## Appendix. Shielding of a dielectric channel crack by intact ductile lines

### Model and conventions

A film occupies $0<z<h$, where $z$ is the depth below a free surface, and is bonded to a substrate that fills $z>h$. The film is a dielectric containing parallel metal lines that run along $x$. A channel crack lies in the plane $x=0$, reaches from the surface to the depth $h$ and advances along $y$. Tension is positive, and the opening $\delta$ is the full separation of the two faces. The results hold under four premises.

1. Dielectric, metal and substrate are isotropic and share Young's modulus $E$ and Poisson's ratio $\nu$, with Lamé constants $\lambda$ and $\mu$. Strains are small. We write $E'=E/(1-\nu^2)$ and $M=E/(1-\nu)$.
2. The lines form a periodic array, spread evenly through the thickness, and occupy a fraction $f<1$ of the crack plane. The limit of vanishing pitch relative to $h$ is taken, so tractions on that plane are replaced by their area means.
3. The lines cross the crack as intact rigid–plastic ties: a tie does not stretch below the stress $Y$ and carries $Y$ while it stretches. All other deformation is linear elastic, and the axial stress in the lines before cracking does not exceed $Y$.
4. The channel is long and advances quasi-statically with a front of fixed shape. Each point of the faces opens monotonically, and the remote boundaries do no work.

### Problem 1. The load on the crack faces

Relative to the substrate, the material has a stress-free strain $-\varepsilon$ in every direction, with $\varepsilon=\varepsilon_d$ in the dielectric and $\varepsilon=\varepsilon_m$ in the metal. Find the mean stress $\sigma$ on the plane $x=0$ before cracking, and the net load that opens the bridged crack.

**Solution.** With displacement $\mathbf u$, strain $\mathbf e$ and unit tensor $\mathbf I$, Hooke's law reads

$$\boldsymbol\sigma=\lambda(\nabla\cdot\mathbf u)\,\mathbf I+2\mu\,\mathbf e+(3\lambda+2\mu)\,\varepsilon\,\mathbf I .$$

Put $\mathbf u=\nabla\varphi$, with $\varphi(y,z)$ periodic in $y$. Equilibrium is satisfied if

$$\nabla^2\varphi=-\frac{1+\nu}{1-\nu}\,\varepsilon ,$$

and then $\sigma_{xx}=-2\mu\nabla^2\varphi=M\varepsilon$. This field leaves on the surface the tractions $\sigma_{zz}=-2\mu\,\partial_y^2\varphi$ and $\sigma_{yz}=2\mu\,\partial_y\partial_z\varphi$. Both are periodic with zero mean. By Saint-Venant's principle, removing them disturbs a layer whose depth is of the order of the pitch, and this layer vanishes under premise 2. The axial stresses in the two phases and their mean are therefore

$$\sigma_d=M\varepsilon_d,\qquad \sigma_m=M\varepsilon_m,\qquad \sigma=(1-f)\sigma_d+f\sigma_m . \tag{1}$$

On an open crack the dielectric carries nothing and the lines carry $Y$, so the mean traction is $fY$. By superposition, the cracked state is the uncracked state plus the field of a crack whose faces are loaded by the uniform pressure

$$p=\sigma-fY . \tag{2}$$

If $0<\sigma\le fY$, the ties can carry the whole load at the stress $\sigma/f\le Y$ without stretching, and the crack stays closed. Problems 2 to 5 take $p>0$.

### Problem 2. An equation for the wake

Far behind the front the added field is that of an edge crack in plane strain. Write the equation for its opening and take the Mellin transform.

**Solution.** Measure lengths in units of $h$, and represent the opening by edge dislocations of density $B(t)=-d\delta/dt$ at depths $0<t<1$. The standard half-plane solution for a dislocation of Burgers vector $b$ along $x$ at depth $t$ gives, on $x=0$, no shear stress and the normal stress $E'b\,k(z,t)/4\pi$, where

$$k=\frac1{z-t}-\frac1{z+t}-\frac{2t}{(z+t)^2}+\frac{4t^2}{(z+t)^3}=\frac{8zt^2}{(z-t)(z+t)^3}.$$

The added stress on the crack plane is the principal-value integral

$$\Delta\sigma(z)=\frac{E'}{4\pi}\,\mathrm{PV}\!\int_0^1B(t)\,k(z,t)\,dt , \tag{3}$$

and it must equal $-p$ for $0<z<1$. Termwise integration with Euler's beta integral for $-1<\operatorname{Re}s<0$, followed by analytic continuation, gives

$$\mathrm{PV}\!\int_0^\infty k(z,t)\,z^s\,dz=\pi t^s\tan\frac{\pi s}{2}\,L(s),\qquad L(s)=1-\frac{s^2}{\sin^2(\pi s/2)} .$$

Define $\hat B(s)=\int_0^1B\,t^s\,dt$ and $S(s)=\int_1^\infty\Delta\sigma\,z^s\,dz$. For a finite opening with finite slope at the mouth, $\hat B$ is analytic for $\operatorname{Re}s>-1$, and the decay of $k$ with depth makes $S$ analytic for $\operatorname{Re}s<1$. In the common strip, Eq. (3) becomes

$$S(s)-\frac{p}{s+1}=\frac{E'}{4}\tan\frac{\pi s}{2}\,L(s)\,\hat B(s). \tag{4}$$

### Problem 3. Area and mouth opening of the wake

Solve Eq. (4) by the Wiener–Hopf method. Find the area $A=\int_0^h\delta\,dz$ and the mouth opening $\delta_0=\delta(0)$.

**Solution.** On the imaginary axis, $L(i\tau)=1-\tau^2/\sinh^2(\pi\tau/2)$ is positive and even, and tends to 1 at large $|\tau|$. For $\operatorname{Re}s>0$ define

$$Q(s)=\frac{\Gamma\!\left(\tfrac12+\tfrac s2\right)}{\Gamma\!\left(1+\tfrac s2\right)}\exp\left[\frac s\pi\int_0^\infty\frac{\ln L(i\tau)}{s^2+\tau^2}\,d\tau\right].$$

This function is analytic and free of zeros in the right half-plane, and behaves as $\sqrt{2/s}$ at infinity. The reflection formula of the gamma function and the Plemelj formula give, on the imaginary axis,

$$Q(s)\,Q(-s)=\frac2s\tan\frac{\pi s}{2}\,L(s),\qquad Q(0)^2=\frac{\pi^2-4}{\pi}.$$

Equation (4) then separates:

$$\frac{S(s)-p/(s+1)}{s\,Q(-s)}=\frac{E'}{8}\,Q(s)\,\hat B(s).$$

The right side is analytic in the right half-plane. The left side has no pole at $s=0$, because Eq. (4) makes its numerator vanish there. In the left half-plane it has a single pole, at $s=-1$, with residue $p/Q(1)$. Subtracting this pole term from both sides yields an entire function. With an inverse-square-root singularity at the crack bottom, that function vanishes at infinity, so it is zero by Liouville's theorem. Hence

$$\hat B(s)=\frac{8p}{E'\,Q(1)\,Q(s)\,(s+1)} .$$

Since $\delta(1)=0$, the mouth opening is $\hat B(0)$, and integration by parts shows that the area is $\hat B(1)$. Restoring $h$ and writing $Z=2/Q(1)^2$, we obtain

$$A=\frac{2Zph^2}{E'},\qquad \delta_0=\frac{c\,ph}{E'},\qquad c=4\sqrt{\frac{2\pi Z}{\pi^2-4}}, \tag{5}$$

$$Z=\frac\pi2\exp\left[-\frac2\pi\int_0^\infty\frac{\ln L(i\tau)}{1+\tau^2}\,d\tau\right]. \tag{6}$$

Quadrature gives $Z=$ 1.976 and $c=$ 5.817.

### Problem 4. The steady tip rate

Let $G_{\rm tip}$ be the energy delivered to the front per unit area swept, with metal and dielectric both counted in that area. Find $G_{\rm tip}$.

**Solution.** In steady advance the field around the front is translated without change. An advance by unit length thus replaces a slice of unit width far ahead by one far behind.

The elastic energy depends on the state and not on the path, so the difference between the slices can be found along a convenient path. Lower the traction on the plane linearly, as $\sigma-\xi p$ with $\xi$ running from 0 to 1. The opening is then $\xi\delta(z)$, and the elastic energy released is

$$W_e=\int_0^h\!dz\int_0^1(\sigma-\xi p)\,\delta(z)\,d\xi=\tfrac12(\sigma+fY)\,A .$$

The plastic work must be taken along the actual path. By premises 3 and 4 the ties carry $Y$ throughout their stretching, so they dissipate

$$W_p=fYA .$$

The remainder reaches the front: $hG_{\rm tip}=W_e-W_p=\tfrac12pA$. With Eqs. (2) and (5),

$$\boxed{G_{\rm tip}=\frac{Zh\,(\sigma-fY)^2}{E'}\qquad(\sigma>fY)} \tag{7}$$

and $G_{\rm tip}=0$ for $\sigma\le fY$, where the crack stays closed.

Without bridging traction, Eq. (7) reduces to $Zh\sigma^2/E'$, which identifies $Z$ as the unbridged channelling coefficient. At equal $\sigma$, the ties multiply the rate by $(1-fY/\sigma)^2$. One factor $1-fY/\sigma$ comes from the smaller area of the wake. The other comes from the smaller energy that reaches the front per unit of that area.

### Problem 5. Threshold and survival of the lines

Breaking the dielectric costs $G_c$ per unit of its own area, and a line ruptures at the opening $\delta_r$. Find the threshold for steady channelling and the condition that the lines at the mouth survive up to it.

**Solution.** The front breaks the fraction $1-f$ of the area that it sweeps, and the work on the metal is already counted in $W_p$. Steady advance therefore requires

$$\frac{G_{\rm tip}}{1-f}\ge G_c . \tag{8}$$

Equality gives the critical stress at fixed thickness, or the critical thickness at fixed stress:

$$\sigma_c=fY+\sqrt{\frac{(1-f)G_cE'}{Zh}},\qquad h_c=\frac{(1-f)G_cE'}{Z(\sigma-fY)^2}. \tag{9}$$

The lines at the mouth are intact while $\delta_0<\delta_r$. Inserting $p=\sigma_c-fY$ into Eq. (5) cancels $Z$ and gives the opening at threshold,

$$\delta_{0c}=4\sqrt{\frac{2\pi(1-f)G_ch}{(\pi^2-4)E'}} .$$

These lines thus survive up to the threshold if

$$h<h_r=\frac{(\pi^2-4)\,E'\delta_r^2}{32\pi(1-f)\,G_c}. \tag{10}$$

### Problem 6. Comparison with a film without lines

A film of the dielectric alone, with $\sigma_d>0$, has the rate $G_0=Zh\sigma_d^2/E'$. Suppose that $g=G_c/G_0<1$, so that this film can channel. What fraction of metal stops the channel?

**Solution.** The lines bring their own stress $\sigma_m$ as well as the closing traction. Equations (1) and (2) combine to

$$p=\sigma_d(1-rf),\qquad r=1+\frac{Y-\sigma_m}{\sigma_d}\ge1 .$$

For $rf<1$, the rate per unit area of dielectric, relative to $G_0$, is

$$R(f)=\frac{G_{\rm tip}}{(1-f)\,G_0}=\frac{(1-rf)^2}{1-f}. \tag{11}$$

The strength of the lines enters through the reserve $Y-\sigma_m$. Lines that already carry $Y$ before cracking have $r=1$ and give $R=1-f$.

The derivative $dR/df=(1-rf)(1-2r+rf)/(1-f)^2$ is negative for $rf<1$, so $R$ falls monotonically from 1 at $f=0$ to zero as $f\to1/r$. By Eq. (8), the channel is stopped when $R<g$, that is, when $f$ exceeds the smaller root of $(1-rf)^2=g(1-f)$:

$$f_*=\frac{2r-g-\sqrt{g^2+4gr(r-1)}}{2r^2}. \tag{12}$$

### Problem 7. Aluminium lines in SiO₂

Aluminium lines with $f=$ 0.3 lie in an oxide film of thickness $h=$ 2 µm. They are cooled by $\Delta T=$ 100 K from a state free of mismatch with the substrate. Compiled values for aluminium are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa at room temperature (Blaschke), and the linear expansion coefficient $\alpha_m=$ 23.1 ppm/K at 293 K (Kaye and Laby).

Assume that $\alpha_m$ is constant over the cooling, and that metal, oxide and substrate all have the Voigt-averaged elastic constants of aluminium. The other assumed parameters of the model are:

- substrate expansion coefficient $\alpha_s=$ 3 ppm/K;
- oxide stress after cooling $\sigma_d=$ 300 MPa;
- oxide fracture energy $G_c=$ 3 J/m²;
- bridging stress $Y=$ 400 MPa;
- rupture opening $\delta_r=$ 50 nm.

Decide whether a channel can run in this model, and find the margins.

**Solution.** The Voigt averages of the bulk and shear moduli are $\kappa=(C_{11}+2C_{12})/3=$ 75.9 GPa and $\mu=(C_{11}-C_{12}+3C_{44})/5=$ 26.3 GPa. They give

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)},$$

so that $E=$ 70.7 GPa, $\nu=$ 0.345, $E'=$ 80.2 GPa and $M=$ 108 GPa.

The mismatch of the metal is $\varepsilon_m=(\alpha_m-\alpha_s)\Delta T$. Equation (1) gives $\sigma_m=$ 217 MPa, below $Y$ as premise 3 requires, and $\sigma=$ 275 MPa. The closing traction is $fY=$ 120 MPa. Equations (7) and (8) give the following results, where the last row raises $\sigma_m$ to $Y$ at fixed $\sigma_d$.

| Case | $p$ (MPa) | $G_{\rm tip}$ (J/m²) | $G_{\rm tip}/(1-f)$ (J/m²) | Channel can run |
|---|---|---|---|---|
| Oxide without lines ($f=0$) | 300 | 4.43 | 4.43 | yes |
| Lines that break at the front at no energy cost | 275 | 3.73 | 5.32 | yes |
| Intact lines | 155 | 1.18 | 1.69 | no |
| Intact lines with $\sigma_m=Y$ | 210 | 2.17 | 3.10 | yes |

For the intact lines the mouth opening is 22.5 nm, and in the last row it is 30.5 nm. Both are below $\delta_r$. At the stated cooling, bridging multiplies the tip rate by $(1-fY/\sigma)^2=$ 0.318.

By Eq. (9), the mean stress would have to reach $\sigma_c=$ 326 MPa for the channel to run. With $r=$ 1.61 and $g=$ 0.676, Eq. (12) shows that a metal fraction above $f_*=$ 0.150 stops the channel at the given thickness. The mouth opening at $f_*$ is 33.0 nm, again below $\delta_r$.

The rate per unit area of dielectric, $G_{\rm tip}/(1-f)$, is plotted against $f$ for the three cases with lines in the table, at $h=$ 2 µm, $\sigma_d=$ 300 MPa and $Y=$ 400 MPa. All three curves start from $G_0$, but intact lines with $\sigma_m=$ 217 MPa bring the rate below $G_c$ beyond $f_*$, whereas lines with $\sigma_m=Y$ do so only beyond $f=1-g=$ 0.324. Lines that break at the front at no energy cost raise the rate instead.

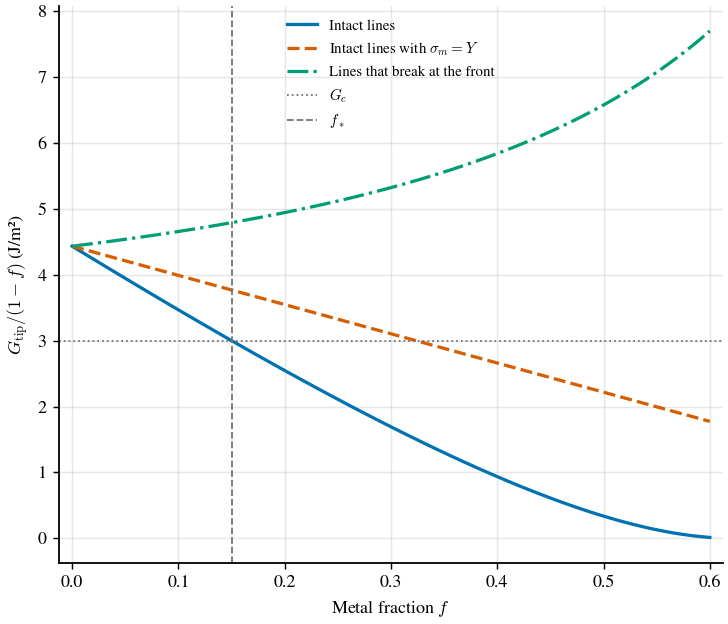

At $f=$ 0.3 the critical thickness is $h_c=$ 3.55 µm. This lies below $h_r=$ 5.57 µm from Eq. (10), so the lines at the mouth survive up to the threshold. The oxide without lines has the critical thickness 1.35 µm. In this model, the intact aluminium lines therefore raise the thickness that resists steady channelling by a factor of 2.62.